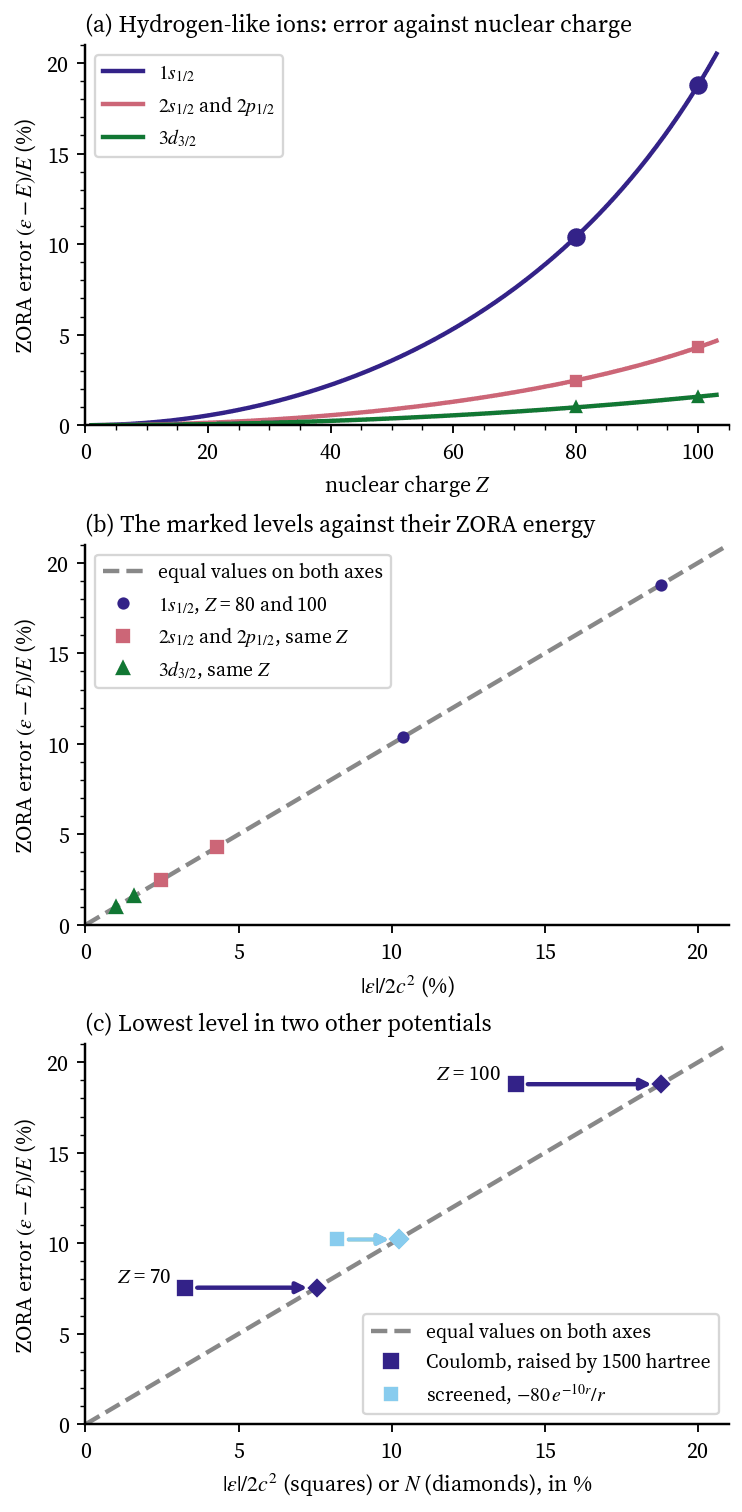

**Problem.** ZORA, an approximation to the Dirac equation, gives a bound electron the energy $\varepsilon$ instead of the Dirac energy $E$. Both are measured from the rest energy. The model has one electron and a point nucleus, with $2c^2=37558$ hartree. Find what controls the error, then use it to correct $\varepsilon$.

**Step 1: find a candidate (panel a).** At $Z=80$, compare the marker heights. The $1s_{1/2}$ error is about 10.4% and the $2s_{1/2}$ error about 2.5%, a ratio of 4.2. Nonrelativistic binding energies, proportional to $1/n^2$, have the ratio 4. This suggests that the error follows the binding energy.

**Step 2: test it (panel b).** Plotted against $|\varepsilon|/2c^2$, the markers for different levels and charges fall on one line, with equal values on both axes. Hence, for these ions,

$$E=\frac{\varepsilon}{1+|\varepsilon|/2c^2}.$$

Neither $Z$ nor the orbital has to be known.

**Step 3: move the energy zero (panel c).** Raise the Coulomb potential by 1500 hartree. The dark blue squares leave the line, so $|\varepsilon|/2c^2$ was only a stand-in. The diamonds use $N$, the squared norm of the small component relative to the large one. The raised potential stretches both ZORA components alike, so $N$ keeps its Coulomb value, $|\varepsilon|/2c^2$ before the raise.

Each dark blue arrow therefore measures how far the ZORA level rose. At $Z=100$ its full length, square to diamond, is about 4.7%:

$$0.047\times37558\approx1770\text{ hartree},\qquad \frac{1770}{1500}\approx1.18.$$

Compare the excess over 1 with the diamond's position on either axis: the level rises by $1500(1+N)$. Dividing by $1+N$ restores the correct shift.

**Result.** The correction is

$$E_s=\frac{\varepsilon}{1+N}.$$

It is exact for the Coulomb potential, raised or not. For the screened potential (light blue) it is approximate: $E_s$ lies 0.3 hartree above $E$, too little to see here.